# Optimum absorbance for depth-integrated radical polymerization

I want the initiator absorbance that gives the largest total initial polymerization rate in a radical-crosslinking resist film. The film thickness $d$ and the incident light are fixed, and I vary the initiator load. A low load wastes light through the back of the film. A high load crowds the absorption into the entrance side, where radicals destroy each other in pairs. The balance, derived below, lies at

$$e^{\alpha d/2}=1+\alpha d ,\qquad \alpha d>0,$$

where $\alpha$ is the Napierian absorption coefficient. The root is $\alpha d=$ 2.51, a decadic absorbance of 1.09.

## Premises and conventions

1. The film fills $0\le z\le d$. Monochromatic, collimated light enters at $z=0$ and travels along $+z$. I write $J(z)$ for the molar photon flux (moles of photons per area and time) and $J_0$ for its value just inside the entrance face. No light is scattered, and none returns from the face at $z=d$.
2. The initiator is the sole absorber. Its concentration $c$ is uniform, and $\alpha=\varepsilon c\ln 10$, where the decadic molar absorption coefficient $\varepsilon$ does not depend on $c$.
3. Per absorbed photon, $\varphi$ initiator molecules cleave. Each cleavage consumes one molecule and gives two radicals that start chains. No other process consumes initiator.
4. All chain radicals share one propagation coefficient $k_p$ and one termination coefficient $k_t$. They vanish in pairs and stay at the depth where they were made. I let $k_t$ count termination events, so each event removes two radicals.
5. "Initial rate" means the propagation rate with the radicals in their steady state, while the double-bond concentration $M$ and the initiator concentration $c$ still have their starting values.
6. When I change the load, $M$, $\varphi$, $k_p$, $k_t$ and $J_0$ stay the same.

## Step 1: where the light is absorbed

A layer of thickness $dz$ removes the fraction $\alpha\,dz$ of the flux that reaches it, so

$$\frac{dJ}{dz}=-\alpha J,\qquad J(z)=J_0e^{-\alpha z}.$$

The photons absorbed per volume and time are the flux lost per unit depth:

$$I_a(z)=-\frac{dJ}{dz}=\alpha J_0e^{-\alpha z}.$$

Since the light is monochromatic, the absorbed power density is $I_a$ times the constant energy of one mole of photons. A rate proportional to the square root of one is proportional to the square root of the other.

The coefficient $\alpha$ enters twice. As a prefactor it raises the absorption at every depth; in the exponent it shades the deeper layers.

## Step 2: the radical concentration at one depth

Let $\rho$ be the chain-radical concentration at depth $z$. Cleavage supplies $2\varphi I_a$ radicals per volume and time, and pairwise termination removes $2k_t\rho^2$:

$$\frac{d\rho}{dt}=2\varphi I_a-2k_t\rho^2 .$$

Setting the left side to zero gives the steady value

$$\rho_s=\sqrt{\frac{\varphi I_a}{k_t}} .$$

I also need to know how fast it is reached. With $\varphi I_a=k_t\rho_s^2$ the balance becomes $d\rho/dt=2k_t(\rho_s^2-\rho^2)$. For light switched on at $t=0$ with no radicals present, the solution is

$$\rho(t)=\rho_s\tanh\frac{t}{\tau},\qquad \tau=\frac{1}{2k_t\rho_s}.$$

To check this, I differentiate: the left side is $(\rho_s/\tau)\left(1-\tanh^2(t/\tau)\right)$, and $\rho_s/\tau=2k_t\rho_s^2$, which reproduces the right side. The initial value is zero, as required.

Because $\rho_s$ falls with depth as $e^{-\alpha z/2}$, the time $\tau$ grows with depth as $e^{\alpha z/2}$. The back of the film is therefore the last part to reach its steady state. I will use this in the illustration to check that an initial rate in the sense of premise 5 is well defined there.

## Step 3: the local polymerization rate

Propagation consumes double bonds at the rate $r=k_pM\rho_s$. Inserting the steady concentration and the absorption profile gives

$$r(z)=K\sqrt{I_a(z)}=K\sqrt{\alpha J_0}\;e^{-\alpha z/2},\qquad K=k_pM\sqrt{\frac{\varphi}{k_t}} .$$

By premise 6, $K$ does not change with the initiator load. The square root has halved the exponent: the polymerization rate decays over twice the depth that the light does.

At a fixed depth $z$, the response to more initiator is

$$\frac{\partial\ln r}{\partial\ln\alpha}=\frac12-\frac{\alpha z}{2}.$$

This is positive for $z<1/\alpha$ and negative for $z>1/\alpha$. Extra initiator speeds up the layers above the depth $1/\alpha$ and slows down those below it. If $\alpha d<1$, every layer gains, so the optimum for the whole film cannot lie there.

## Step 4: integration over the film

The total rate per area is

$$P=\int_0^d r\,dz=K\sqrt{\alpha J_0}\int_0^d e^{-\alpha z/2}\,dz .$$

The remaining integral is $(2/\alpha)\left(1-e^{-\alpha d/2}\right)$, and therefore

$$P=K\sqrt{\frac{J_0}{\alpha}}\;2\left(1-e^{-\alpha d/2}\right).$$

Now I introduce the dimensionless load $x=\alpha d$. Replacing $\alpha$ by $x/d$ separates the fixed quantities from the variable one:

$$P=K\sqrt{J_0d}\;g(x),\qquad g(x)=\frac{2\left(1-e^{-x/2}\right)}{\sqrt x}.$$

At fixed $d$ and $J_0$, maximizing $P$ over the initiator load is the same as maximizing $g$ over $x>0$.

The words "at fixed $d$" matter. At fixed $\alpha$, the derivative $\partial P/\partial d=r(d)$ is positive, so a thicker film has a larger total rate and there is no optimum thickness in this sense.

## Step 5: the stationary point

The product rule gives

$$g'(x)=-x^{-3/2}\left(1-e^{-x/2}\right)+x^{-1/2}e^{-x/2}.$$

I take out the factor $x^{-3/2}e^{-x/2}$. The first term leaves $-(e^{x/2}-1)$ and the second leaves $x$, so

$$g'(x)=x^{-3/2}e^{-x/2}\,h(x),\qquad h(x)=1+x-e^{x/2}.$$

The factor in front of $h$ is positive for $x>0$. Hence $g'$ has the sign of $h$, and a stationary point requires

$$e^{x/2}=1+x .$$

## Step 6: one positive root, and it is the maximum

The equation also has the root $x=0$, which describes a film without initiator. I need to show that there is exactly one positive root and that it is a maximum. The derivatives of $h$ are

$$h'(x)=1-\tfrac12e^{x/2},\qquad h''(x)=-\tfrac14e^{x/2}<0 .$$

So $h$ is strictly concave, with $h(0)=0$ and $h'(0)=\tfrac12$. It rises from zero until $h'=0$, and then falls. Since the exponential outgrows the linear term, $h$ tends to $-\infty$. It therefore crosses zero once at positive $x$, from positive to negative. I call this point $x^*$.

Thus $g$ increases on $0<x<x^*$ and decreases for $x>x^*$. The point $x^*$ is the global maximum over all positive loads.

Step 6 is illustrated by the plot of $g(x)$, the total rate in units of $K\sqrt{J_0d}$, against the load $x=\alpha d$, with $K$, $J_0$ and $d$ held fixed. The curve rises steeply at small loads, has its single maximum at the marked $x^*$, and falls slowly beyond it.

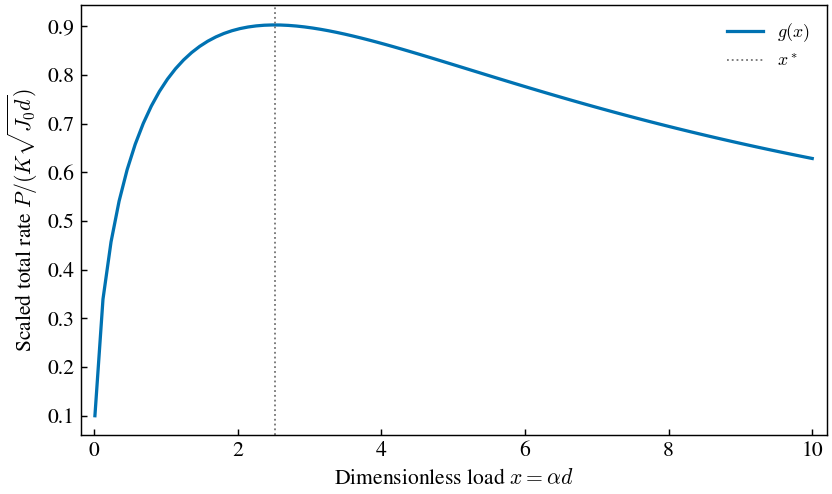

## Step 7: the value of the root

At $x=5/2$ I find $h=$ 0.00966, which is positive, so $x^*>5/2$. One Newton step from there gives

$$x_1=\frac52-\frac{h(5/2)}{h'(5/2)} ,$$

which evaluates to 2.5130. Because $h$ is concave, its tangent lies above it. The tangent's zero on this falling branch therefore lies to the right of $x^*$, and I have the bracket $5/2<x^*<x_1$. Solving the equation numerically gives

$x^*=$ 2.5129.

The decadic absorbance is defined by $A=\log_{10}[J_0/J(d)]$. With $J_0/J(d)=e^{x}$ this is $A=x/\ln10$, so

$A^*=x^*/\ln 10=$ 1.091.

Neither number contains $K$, $J_0$ or $d$. Under the stated premises the optimum absorbance is the same for every film thickness and every incident flux; the concentration that produces it, $x^*/(\varepsilon d\ln10)$ by premise 2, is inversely proportional to the thickness and does not depend on the flux.

## Step 8: what the film looks like at the optimum

The condition $e^{x^*/2}=1+x^*$ removes the exponentials from several quantities.

**Transmitted light.** The fraction of the entering flux that leaves at the back is

$$e^{-x^*}=\frac{1}{(1+x^*)^2},$$

or 8.10 %. The film absorbs the remaining 91.9 %.

**Rate at the back relative to the front.** This ratio is

$$\frac{r(d)}{r(0)}=e^{-x^*/2}=\frac{1}{1+x^*},$$

with the value 0.285.

**Total rate.** From $1-e^{-x^*/2}=x^*/(1+x^*)$ it follows that

$$g(x^*)=\frac{2\sqrt{x^*}}{1+x^*},$$

with the value 0.903.

**Rate at the back relative to the depth average.** The average is $\bar r=P/d=K\sqrt{J_0/d}\,g(x^*)$, while $r(d)=K\sqrt{J_0/d}\,\sqrt{x^*}\,e^{-x^*/2}$. Dividing,

$$\frac{r(d)}{\bar r}=\frac{\sqrt{x^*}/(1+x^*)}{2\sqrt{x^*}/(1+x^*)}=\frac12 .$$

At the optimum load, the back of the film polymerizes at half the average rate.

## Step 9: the factor one half by a second route

This last ratio is simple enough that I want to see it without solving for the root. Substituting $s=\alpha z$ in the depth integral gives

$$P=K\sqrt{J_0}\;\alpha^{-1/2}\int_0^{\alpha d}e^{-s/2}\,ds .$$

Here $\alpha$ appears in the prefactor and in the upper limit, while $d$ appears in the upper limit alone. The limit depends on the product $\alpha d$, so a relative change of $\alpha$ acts on the integral just as the same relative change of $d$ does:

$$\frac{\partial\ln P}{\partial\ln\alpha}=-\frac12+\frac{\partial\ln P}{\partial\ln d}.$$

Since $\partial P/\partial d=r(d)$, the last term is $d\,r(d)/P=r(d)/\bar r$. Therefore

$$\frac{\partial\ln P}{\partial\ln\alpha}=\frac{r(d)}{\bar r}-\frac12 .$$

The derivative vanishes when the back runs at half the average rate, in agreement with Step 8. It also gives a rule for the direction of correction: if the back runs faster than half the average, more initiator raises the total rate; if it runs slower, less initiator does.

## Sensitivity to the load

Suppose the load misses its optimum by a factor $e^{\delta}$, so that $x=x^*e^{\delta}$. Since $g'(x^*)=0$, the second derivative with respect to $\ln x$ at the maximum is $x^{*2}g''(x^*)$. Differentiating $g'=x^{-3/2}e^{-x/2}h$ at a zero of $h$ leaves the term with $h'$:

$$g''(x^*)=x^{*-3/2}e^{-x^*/2}\,h'(x^*).$$

The root condition gives $h'(x^*)=1-\tfrac12(1+x^*)=\tfrac12(1-x^*)$. With $g(x^*)$ from Step 8,

$$\frac{x^{*2}g''(x^*)}{g(x^*)}=\frac{\sqrt{x^*}\,(1-x^*)}{2(1+x^*)}\cdot\frac{1+x^*}{2\sqrt{x^*}}=\frac{1-x^*}{4}.$$

The Taylor expansion is then

$$\frac{P}{P^*}=1-\frac{x^*-1}{8}\,\delta^2+O(\delta^3),$$

where $P^*$ is the maximum and the coefficient of $-\delta^2$ is 0.189. A small relative error in the concentration thus costs total rate in second order.

## Distance from an upper bound

The Cauchy–Schwarz inequality limits what any absorption profile can deliver from the same flux:

$$P=K\int_0^d\sqrt{I_a}\,dz\le K\sqrt{d\int_0^dI_a\,dz}\le K\sqrt{J_0d}.$$

The second inequality holds because the film cannot absorb more photons than enter it. Equality in both places requires complete absorption, spread evenly over the depth. Since $P^*=K\sqrt{J_0d}\,g(x^*)$, the optimum uniform load reaches 90.3 % of this bound.

The square root is what creates the interior maximum. If the local rate were proportional to $I_a$ itself, the depth integral would be proportional to $J_0(1-e^{-x})$, which increases with $x$ for all $x$.

## Illustration: a nanoimprint resist film

I take a model nanoimprint resist of thickness 2000 nm, exposed at 365 nm with an irradiance of 10 W/m² just inside the film. The strong initiator has an assumed decadic molar absorption coefficient $\varepsilon=$ 2000 m²/mol and an assumed cleavage yield $\varphi=$ 0.5. I further assume $M=$ 5000 mol/m³, $k_p=$ 10 m³/(mol s) and $k_t=$ 10000 m³/(mol s). The concentrations and rates below belong to this model.

**Initiator load.** From $x^*=\varepsilon c^*d\ln10$,

$$c^*=\frac{x^*}{\varepsilon d\ln10},$$

which is 273 mol/m³. The absorption coefficient is $\alpha^*=x^*/d=$ 1.26 × 10⁴ cm⁻¹. The depth $1/\alpha^*$, at which a little more initiator neither helps nor harms, is 796 nm.

**Total rate.** Dividing the irradiance by the energy of one mole of photons, $N_Ahc_0/\lambda$ with $c_0$ the speed of light, gives $J_0=$ 3.05 × 10⁻⁵ mol/(m² s). Then

$$P^*=k_pM\sqrt{\frac{\varphi J_0d}{k_t}}\;\frac{2\sqrt{x^*}}{1+x^*}$$

is 0.00249 mol/(m² s). Divided by $Md$, this is an average initial conversion rate of 24.9 % per second. The front starts at 43.8 % per second and the back at 12.5 % per second, half the average.

**Is the initial rate well defined?** At the back, $\tau(d)=$ 4.01 ms. After $3\tau(d)$ the radicals there have reached 99.5 % of their steady concentration, and every other layer is closer to its own. Integrating $d\ln M/dt=-k_p\rho$ at the front, with the initiator held at its starting value, gives the conversion up to that moment:

$$1-\exp\left[-\frac{k_p}{2k_t}\ln\cosh\big(3(1+x^*)\big)\right].$$

This is 0.491 %. The initiator consumed at the front is $1-\exp(-3\varphi\varepsilon J_0\tau(d)\ln10)$, or 0.0845 %. Both are below one hundredth, so in this model the steady state is established while the composition is still close to its starting value.

**Changing the load.** The table keeps the thickness and irradiance and changes the initiator concentration.

| Load | Concentration (mol/m³) | Decadic absorbance | Total rate / maximum | Back-face rate / its value at $c^*$ |
|---|---|---|---|---|
| $c^*/2$ | 136 | 0.546 | 0.922 | 1.33 |
| $c^*$ | 273 | 1.09 | 1 | 1 |
| $2c^*$ | 546 | 2.18 | 0.908 | 0.403 |

Halving the load lowers the total rate but raises the rate at the back face; doubling it lowers both. For the largest total initial rate, this model film needs 273 mol/m³ of initiator, at a decadic absorbance of 1.09.